\section*{Definitions and claim}

I use atomic units and take the vector potential to be zero. The orbitals $\phi_i$ are normalised and finite in number, with occupations $f_i\ge0$ that include spin. I define the density and the positive and Laplacian forms of the kinetic energy density by
\begin{equation}\label{def}
n=\sum_i f_i|\phi_i|^2,\quad \tau=\frac12\sum_i f_i|\nabla\phi_i|^2,\quad \tau_L=-\frac12\sum_i f_i\,\phi_i^*\nabla^2\phi_i .
\end{equation}
The non-interacting kinetic energy is $T_s=\sum_i f_i\langle\phi_i|\hat p^2/2|\phi_i\rangle$. For a finite system, integrals run over all space. For a periodic system, the orbitals are Bloch functions with real wave vectors $\mathbf k_i$, and the normalisation, the integrals and $T_s$ refer to one cell of volume $\Omega$.

I call an orbital stationary if it satisfies
\begin{equation}\label{stat}
-\tfrac12\nabla^2\phi_i+v(\mathbf r)\,\phi_i=\epsilon_i\phi_i
\end{equation}
with real $\epsilon_i$ and a real multiplicative potential $v$, periodic if the system is. I want to show that, if each orbital is real or stationary,
\begin{equation}\label{main}
\tau=\tau_L+\tfrac14\nabla^2n,\qquad \int\tau\,d^3r=\int\tau_L\,d^3r=T_s .
\end{equation}
For one electron in the hydrogenic orbital $\chi=(Z^3/\pi)^{1/2}e^{-Zr}$ I want to show that
\begin{equation}\label{ones}
\tau=\frac{Z^2}{2}\,n,\qquad \tau_L=\Big(\frac Zr-\frac{Z^2}{2}\Big)n ,
\end{equation}
so that $\tau_L$ is negative for $r>2/Z$. I derive both statements in position space and then again from momentum amplitudes.

\section*{Route 1: product rule and divergence theorem}

I take the orbitals to be twice continuously differentiable except at finitely many points (per cell, if periodic). At these points I allow cusps, near which $\phi_i$ and $\nabla\phi_i$ stay bounded. For a finite system I also require that $\tau$ be integrable and that $r^2|\nabla n|\to0$ uniformly in direction as $r\to\infty$.

\subsection*{The local identity}

Away from the cusps the product rule gives
\begin{equation}\label{prod}
\nabla\cdot(\phi_i^*\nabla\phi_i)=|\nabla\phi_i|^2+\phi_i^*\nabla^2\phi_i .
\end{equation}
The real part of $\phi_i^*\nabla\phi_i$ is $\frac12\nabla|\phi_i|^2$. Its imaginary part defines the current density $\mathbf j=\sum_i f_i\,\mathrm{Im}(\phi_i^*\nabla\phi_i)$. I multiply \eqref{prod} by $f_i/2$ and sum over $i$:
\begin{equation}\label{gen}
\tau=\tau_L+\tfrac14\nabla^2n+\tfrac{\mathrm i}{2}\nabla\cdot\mathbf j .
\end{equation}
Since $\tau$ and $n$ are real, this splits into $\tau=\mathrm{Re}\,\tau_L+\frac14\nabla^2n$ and $\mathrm{Im}\,\tau_L=-\frac12\nabla\cdot\mathbf j$.

A real orbital contributes nothing to $\mathbf j$. For a stationary orbital I multiply \eqref{stat} by $\phi_i^*$ and find
\begin{equation}\label{loc}
-\tfrac12\phi_i^*\nabla^2\phi_i=(\epsilon_i-v)|\phi_i|^2 .
\end{equation}
The right side is real, so this orbital contributes nothing to $\mathrm{Im}\,\tau_L$ or to $\nabla\cdot\mathbf j$, even if it carries a current. The last term of \eqref{gen} therefore vanishes, which proves the local part of \eqref{main}.

\subsection*{The integrals}

For a region $V$ free of cusps, with outward surface element $d\mathbf S$, the divergence theorem gives
\begin{equation}\label{flux}
\int_V(\tau-\tau_L)\,d^3r=\frac14\oint_{\partial V}\nabla n\cdot d\mathbf S .
\end{equation}
I remove a ball of radius $\delta$ around each cusp. The flux through its surface is at most $4\pi\delta^2\max|\nabla n|$ in magnitude and tends to zero with $\delta$. The same bound applied to $\nabla\phi_i$ shows that $\nabla^2\phi_i$ has no delta function at the cusp. With $\hat p^2=-\nabla^2$, the integral of $\tau_L$ is then $T_s$ by definition.

For a finite system the outer boundary is a sphere whose radius goes to infinity, and its flux vanishes by the decay condition. For a periodic system I choose a cell with no cusp on its faces. The Bloch phases cancel in $n$, so opposite faces have equal $\nabla n$ and opposite normals, and their fluxes cancel. In both cases $\tau$ and $\tau_L$ have the same integral, which completes \eqref{main}.

\subsection*{The 1s orbital}

For $r>0$ I have $\nabla\chi=-Z\chi\,\hat{\mathbf r}$, and the radial Laplacian $\partial_r^2+(2/r)\partial_r$ gives
\begin{equation}\label{rad}
\nabla^2\chi=\Big(Z^2-\frac{2Z}{r}\Big)\chi,\qquad \tfrac14\nabla^2n=\Big(Z^2-\frac Zr\Big)n .
\end{equation}
Inserting the gradient and Laplacian of $\chi$ in \eqref{def} yields \eqref{ones}. In $\tau_L+\frac14\nabla^2n$ the two $1/r$ terms cancel and leave $Z^2n/2$. The orbital satisfies \eqref{stat} with $v=-Z/r$ and $\epsilon=-Z^2/2$, so by \eqref{loc} the region $r>2/Z$ is the one where $v>\epsilon$.

The integral of $\tau$ is $T_s=Z^2/2$. With $x=Zr$, the region beyond the sign change contributes
\begin{equation}\label{tail}
\begin{aligned}
\int_{r>2/Z}\tau_L\,d^3r&=4Z^2\int_2^\infty\Big(x-\frac{x^2}{2}\Big)e^{-2x}dx=-\tfrac32Z^2e^{-4},\\
\int_{r>2/Z}\tau\,d^3r&=2Z^2\int_2^\infty x^2e^{-2x}dx=\tfrac{13}{2}Z^2e^{-4}.
\end{aligned}
\end{equation}
These are $-5.49\%$ and $23.8\%$ of $T_s$. Their difference, $8Z^2e^{-4}$, equals the surface term $-\pi r^2\,dn/dr$ of \eqref{flux} at $r=2/Z$.

The two forms enclose the same signed area but distribute it differently: $\tau_L$ exceeds $\tau$ for $r<1/Z$ and turns negative beyond $r=2/Z$, while $\tau$ stays positive. The figure shows $\tau$, $\tau_L$ and their difference $\frac14\nabla^2n$ for the 1s electron against $x=Zr$, each multiplied by $4\pi r^2/(ZT_s)$ so that the curves hold for every $Z$. The areas under the first two curves are both 1, and the negative and positive lobes of the third cancel.

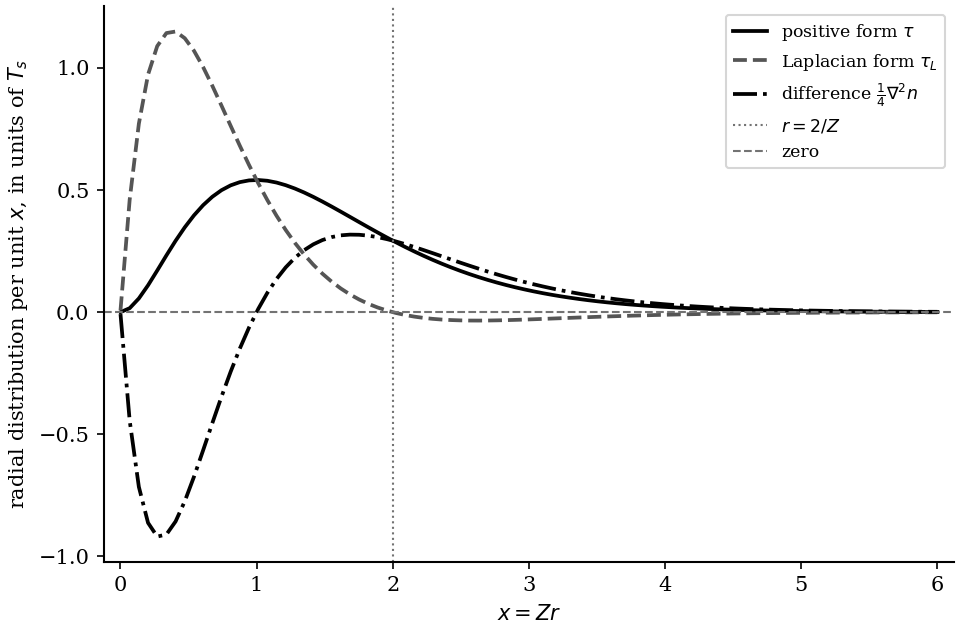

\section*{Route 2: momentum amplitudes}

For a finite system I write the orbitals, and the transform of any density or potential $g$, as
\begin{equation}
\phi_i=\int\frac{d^3p}{(2\pi)^{3/2}}\,c_i(\mathbf p)\,e^{\mathrm i\mathbf p\cdot\mathbf r},\qquad \tilde g(\mathbf q)=\int g\,e^{-\mathrm i\mathbf q\cdot\mathbf r}d^3r .
\end{equation}
In place of the smoothness and decay premises of Route 1, I require
\begin{equation}\label{norm}
\int(1+p^2)^2|c_i(\mathbf p)|^2\,d^3p<\infty .
\end{equation}
By Plancherel's theorem $\phi_i$, $\nabla\phi_i$ and $\nabla^2\phi_i$ are then square integrable. By the Cauchy--Schwarz inequality $n$, $\tau$ and $\tau_L$ are integrable, so their transforms exist and are continuous.

\subsection*{The local identity}

Each quantity in \eqref{def} is bilinear in an orbital and its conjugate, so its component at $\mathbf q$ couples the momenta $\mathbf p$ and $\mathbf p'=\mathbf p+\mathbf q$. For a weight $w(\mathbf p,\mathbf p')$ I abbreviate
\begin{equation}\label{br}
[w]=\sum_i f_i\int w\;c_i^*(\mathbf p)\,c_i(\mathbf p')\,d^3p .
\end{equation}
A gradient brings down $\mathrm i\mathbf p'$ from the orbital and $-\mathrm i\mathbf p$ from its conjugate. The convolution theorem then gives
\begin{equation}\label{ker}
\tilde n=[1],\qquad \tilde\tau=\tfrac12[\mathbf p\cdot\mathbf p'],\qquad \tilde\tau_L=\tfrac12[p'^2].
\end{equation}
The law of cosines, $q^2=p^2+p'^2-2\,\mathbf p\cdot\mathbf p'$, can be rearranged as $\mathbf p\cdot\mathbf p'=p'^2-\frac12q^2-\frac12(p'^2-p^2)$. Hence
\begin{equation}\label{four}
\tilde\tau=\tilde\tau_L-\tfrac14q^2\tilde n-\tfrac14[p'^2-p^2].
\end{equation}

I show that the last bracket vanishes orbital by orbital. A real orbital has $c_i^*(\mathbf p)=c_i(-\mathbf p)$. The substitution $\mathbf p\to-\mathbf p-\mathbf q$ leaves the product $c_i(-\mathbf p)\,c_i(\mathbf p+\mathbf q)$ unchanged and exchanges $p^2$ with $p'^2$. The integral equals its own negative and is zero.

A stationary orbital obeys the momentum form of \eqref{stat},
\begin{equation}\label{mom}
\tfrac12p^2c_i(\mathbf p)=\epsilon_ic_i(\mathbf p)-\int\frac{d^3u}{(2\pi)^3}\,\tilde v(\mathbf u)\,c_i(\mathbf p-\mathbf u).
\end{equation}
I use this equation at $\mathbf p'$ and its conjugate at $\mathbf p$. The terms in $\epsilon_i$ cancel, and the orbital's share of $[p'^2-p^2]$ is $2f_i$ times
\begin{equation}\label{pot}
\int\frac{d^3p\,d^3u}{(2\pi)^3}\Big\{\tilde v^*(\mathbf u)\,c_i^*(\mathbf p-\mathbf u)\,c_i(\mathbf p')-\tilde v(\mathbf u)\,c_i^*(\mathbf p)\,c_i(\mathbf p'-\mathbf u)\Big\}.
\end{equation}
I assume that both terms converge absolutely. A real potential has $\tilde v^*(\mathbf u)=\tilde v(-\mathbf u)$. Replacing $\mathbf u$ by $-\mathbf u$ and then $\mathbf p$ by $\mathbf p-\mathbf u$ turns the first term into the second, so \eqref{pot} is zero.

What remains of \eqref{four} is $\tilde\tau=\tilde\tau_L-\frac14q^2\tilde n$. Since $-q^2\tilde n$ is the transform of $\nabla^2n$ taken as a distribution, uniqueness of the Fourier transform gives the local part of \eqref{main}.

\subsection*{The integrals}

The integral of a function is its transform at $\mathbf q=0$. There $\mathbf p'=\mathbf p$, the two kinetic weights in \eqref{ker} coincide, and
\begin{equation}\label{zero}
\tilde\tau(0)=\tilde\tau_L(0)=\sum_i f_i\int\frac{p^2}{2}\,|c_i(\mathbf p)|^2\,d^3p=T_s .
\end{equation}

For a periodic system I expand $\phi_i=\Omega^{-1/2}\sum_{\mathbf p}c_i(\mathbf p)e^{\mathrm i\mathbf p\cdot\mathbf r}$, where $\mathbf p-\mathbf k_i$ runs over the reciprocal lattice. The transform $\tilde g$ becomes an integral over one cell, with $\mathbf q$ a reciprocal lattice vector. Integrals over $\mathbf p$ become sums, including the one in \eqref{norm}, and $(2\pi)^{-3}\int d^3u$ becomes $\Omega^{-1}$ times a sum over the reciprocal lattice. Shifts by lattice vectors map each sum onto itself, and the momenta present in a real orbital are symmetric under inversion. Every step from \eqref{br} to \eqref{zero} therefore carries over, and \eqref{main} holds for the cell.

\subsection*{The 1s orbital}

The radial Fourier integral of $\chi$ gives
\begin{equation}\label{amp}
c(p)=\frac{C}{(p^2+Z^2)^2},\qquad C^2=\frac{8Z^5}{\pi^2}.
\end{equation}
The radial integrand of \eqref{norm} falls as $p^{-2}$, so that premise holds. I generate the convolutions from
\begin{equation}
J=\int\frac{d^3p}{(p^2+\alpha^2)(p'^2+\beta^2)}=\pi^2\int_0^1\frac{dt}{\sqrt\Delta}=\frac{2\pi^2}{q}\arctan\frac{q}{\alpha+\beta},
\end{equation}
where $\alpha,\beta>0$ and $\Delta=t\alpha^2+(1-t)\beta^2+t(1-t)q^2$. The middle form follows from $1/(XY)=\int_0^1dt\,(tX+(1-t)Y)^{-2}$, a shift of $\mathbf p$, and $\int d^3p\,(p^2+\Delta)^{-2}=\pi^2/\sqrt\Delta$. The last form follows from the antiderivative $-q^{-1}\arctan(\partial_t\Delta/(2q\sqrt\Delta))$ and the addition formula for the arctangent.

Let $I_{lm}=\int d^3p\,(p^2+Z^2)^{-l}(p'^2+Z^2)^{-m}$ and $D=q^2+4Z^2$. Applying $-(2\alpha)^{-1}\partial_\alpha$ to $J$ raises $l$ from 1 to 2, and $-(2\beta)^{-1}\partial_\beta$ does the same for $m$. At $\alpha=\beta=Z$ I obtain $I_{21}=\pi^2/(ZD)$ and $I_{22}=2\pi^2/(ZD^2)$. Writing $p'^2=(p'^2+Z^2)-Z^2$ in \eqref{ker}, I find
\begin{equation}
\tilde n=C^2I_{22}=\frac{16Z^4}{D^2},\qquad \tilde\tau_L=\frac{C^2}{2}\big(I_{21}-Z^2I_{22}\big)=\frac{4Z^4}{D}-\frac{8Z^6}{D^2}.
\end{equation}
The orbital is real, so \eqref{four} gives
\begin{equation}
\tilde\tau=\frac{4Z^4(D-q^2)-8Z^6}{D^2}=\frac{8Z^6}{D^2}=\frac{Z^2}{2}\,\tilde n .
\end{equation}
The transform of $e^{-2Zr}/r$ is $4\pi/D$, so $4Z^4/D$ is the transform of $Zn/r$. Inverting $\tilde\tau$ and $\tilde\tau_L$ reproduces \eqref{ones}, with its sign change at $r=2/Z$.

\section*{The bonding orbital by both routes}

I take one electron and two unit positive charges $A$ and $B$ a distance $R$ apart, which in atomic units is $\mathrm H_2^+$. The same Hamiltonian describes a singly ionised donor pair in a model semiconductor with one isotropic parabolic band of mass $m^*$ and dielectric constant $\kappa$. The orbital is then the envelope function, and the units of length and energy are $a^*=a_0\kappa m_e/m^*$ and $E^*=E_hm^*/(m_e\kappa^2)$, with $a_0$ the Bohr radius and $E_h$ the hartree.

In the minimal basis I put one 1s function of exponent $Z$ on each centre:
\begin{equation}
\phi=N(\chi_A+\chi_B),\qquad N^2=\frac{1}{2(1+S)},\qquad S=\int\chi_A\chi_B\,d^3r .
\end{equation}
This orbital is real, so \eqref{main} applies without appeal to \eqref{stat}.

\subsection*{Position space}

Let $r_A$ and $r_B$ be the distances from the centres, and let $\cos\theta=\hat{\mathbf r}_A\cdot\hat{\mathbf r}_B$. With \eqref{rad} I evaluate the three terms separately:
\begin{equation}\label{pair}
\begin{aligned}
\tau&=\tfrac12N^2Z^2\big(\chi_A^2+\chi_B^2+2\chi_A\chi_B\cos\theta\big),\\
\tau_L&=U-\tfrac12Z^2n,\\
\tfrac14\nabla^2n&=N^2Z^2\big(\chi_A^2+\chi_B^2+\chi_A\chi_B(1+\cos\theta)\big)-U,
\end{aligned}
\end{equation}
where $U=N^2Z(\chi_A+\chi_B)(\chi_A/r_A+\chi_B/r_B)$. The last two lines add up to the first.

For the integrals I use $\mu=(r_A+r_B)/R\ge1$ and $\nu=(r_A-r_B)/R$, with $|\nu|\le1$, and set $\lambda=ZR$. After the azimuthal integration, $\chi_A\chi_B\,d^3r$ becomes $\frac14\lambda^3e^{-\lambda\mu}(\mu^2-\nu^2)\,d\mu\,d\nu$. With $\cos\theta=(\mu^2+\nu^2-2)/(\mu^2-\nu^2)$ and $r_B=R(\mu-\nu)/2$, each integrand is a polynomial times $e^{-\lambda\mu}$:
\begin{equation}
\begin{aligned}
S&=e^{-\lambda}(1+\lambda+\lambda^2/3),\\
M&\equiv\int\chi_A\chi_B\cos\theta\,d^3r=e^{-\lambda}(1+\lambda-\lambda^2/3),\\
Q&\equiv\int\frac{\chi_A\chi_B}{Zr_B}\,d^3r=e^{-\lambda}(1+\lambda).
\end{aligned}
\end{equation}
The integral of $\tau$ is $N^2Z^2(1+M)$. Using $\int\chi_A^2/r_A\,d^3r=Z$, the integral of $\tau_L$ is $N^2Z^2(1+2Q-S)$. Since $2Q-S=M$, both equal
\begin{equation}\label{Ts}
T_s=\frac{Z^2}{2}\,\frac{1+M}{1+S}.
\end{equation}

\subsection*{Momentum space}

Translating $\chi$ multiplies \eqref{amp} by a phase, so the momentum density is $c(p)^2(1+\cos\mathbf p\cdot\mathbf R)/(1+S)$, where $\mathbf R$ joins the centres. I define $Y_m=\int d^3p\,(p^2+Z^2)^{-m}\cos\mathbf p\cdot\mathbf R$. The Yukawa transform gives $Y_1=2\pi^2e^{-ZR}/R$, and differentiation at fixed $R$ gives $Y_{m+1}=-(2mZ)^{-1}\partial_ZY_m$. Three steps of this recursion yield
\begin{equation}
C^2Y_4=S,\qquad \tfrac12C^2(Y_3-Z^2Y_4)=\tfrac12Z^2M .
\end{equation}
These are the interference terms of the norm and of \eqref{zero}. Adding the one-centre terms, $1$ and $Z^2/2$, and dividing by $1+S$ gives unit norm and \eqref{Ts} again.

\subsection*{Values and signs}

I choose $Z=1$ and $R=2$, which give $S=0.5865$, $M=0.2256$ and $T_s=0.3863$. On the axis, at distance $z$ from the midpoint, \eqref{pair} gives the following values.
\begin{center}
\begin{tabular}{ccccc}
$z$ & $n$ & $\tau/n$ & $\tau_L/n$ & $\nabla^2n/(4n)$\\ \hline
$0$ & $0.05431$ & $0$ & $0.500$ & $-0.500$\\
$0.5$ & $0.06905$ & $0.107$ & $1.141$ & $-1.035$\\
$2.0$ & $0.01750$ & $0.500$ & $0.421$ & $0.079$\\
$4.0$ & $0.00032$ & $0.500$ & $-0.183$ & $0.683$
\end{tabular}
\end{center}
At the midpoint $\chi_A=\chi_B$ and $\cos\theta=-1$, so $\tau=0$ and $\tau_L=-\frac14\nabla^2n=(2Z/R-Z^2/2)n$.

The ratio $U/(Zn)$ is the mean of $1/r_A$ and $1/r_B$ with weights proportional to $\chi_A$ and $\chi_B$. Hence $\tau_L$ is negative wherever both distances exceed $2/Z$. On the axis outside the bond it changes sign at the distance $s$ from the nearer centre that solves
\begin{equation}
\frac1s+\frac{e^{-\lambda}}{s+R}=\frac Z2\big(1+e^{-\lambda}\big).
\end{equation}
The left side decreases monotonically, so the root is unique: $s=1.88$.

For the donor pair I assume $m^*=0.3\,m_e$ and $\kappa=12$, so that $a^*=2.12$ nm and $E^*=56.7$ meV. In this model the donors are 4.23 nm apart, $T_s$ is 21.9 meV, and $\tau_L$ turns negative on the axis 3.97 nm beyond each donor.

\section*{What each route assumes}

\subsection*{Shared premises}

Neither route uses orthogonality of the orbitals or particular values of the occupations. Both use the premise that each orbital is real or stationary for one purpose, which is to remove the last term of \eqref{gen} or \eqref{four}. By \eqref{gen}, the local identity holds if and only if $\nabla\cdot\mathbf j=0$; otherwise it holds with $\mathrm{Re}\,\tau_L$ in place of $\tau_L$. The orbital $\chi e^{\mathrm ikz}$, with real $k\ne0$, shows that the premise cannot simply be dropped, since it has $\mathrm{Im}\,\tau_L=kZnz/r$. Stationarity enters both proofs through a multiplicative $v$, so for complex eigenfunctions of a non-multiplicative operator I have to impose $\nabla\cdot\mathbf j=0$ separately.

\subsection*{Route 1}

This route assumes two continuous derivatives away from isolated cusps, and it gives the identity at every point where they exist. The local step needs no boundary condition. The equality of the integrals needs bounded orbitals and gradients at the cusps, together with either periodicity or the stated decay and integrability. For a part of space, \eqref{flux} gives equal integrals if and only if the net flux of $\nabla n$ through its boundary vanishes; \eqref{tail} is a case where it does not.

\subsection*{Route 2}

This route assumes the finite norm \eqref{norm} on all of space or on a periodic cell, and for complex stationary orbitals the absolute convergence of \eqref{pot}. It needs no surface term and no separate treatment of cusps. It gives the identity between integrable functions, which means almost everywhere, and so at every point where all three terms are continuous. Equation \eqref{zero} uses neither reality nor stationarity, so the two integrals equal $T_s$ for any orbitals that satisfy \eqref{norm}.

\subsection*{Consequence for a meta-GGA}

Both routes equate the integrals of $\tau$ and $\tau_L$, and this equality does not extend to nonlinear functions of them. For a single real orbital, $\nabla n=2f\phi\nabla\phi$ makes the von Weizs\"acker density $\tau_W=|\nabla n|^2/(8n)$ equal to $\tau$ wherever $n>0$. The ratio $\tau_W/\tau$ is therefore 1 for the 1s electron, whereas \eqref{ones} gives
\begin{equation}
\frac{\tau_W}{\tau_L}=\frac{Zr}{2-Zr},
\end{equation}
which has a pole at $r=2/Z$ and is negative beyond it. To evaluate a meta-GGA built on $\tau_W/\tau$ from the Laplacian form, I must first restore $\tau=\tau_L+\frac14\nabla^2n$.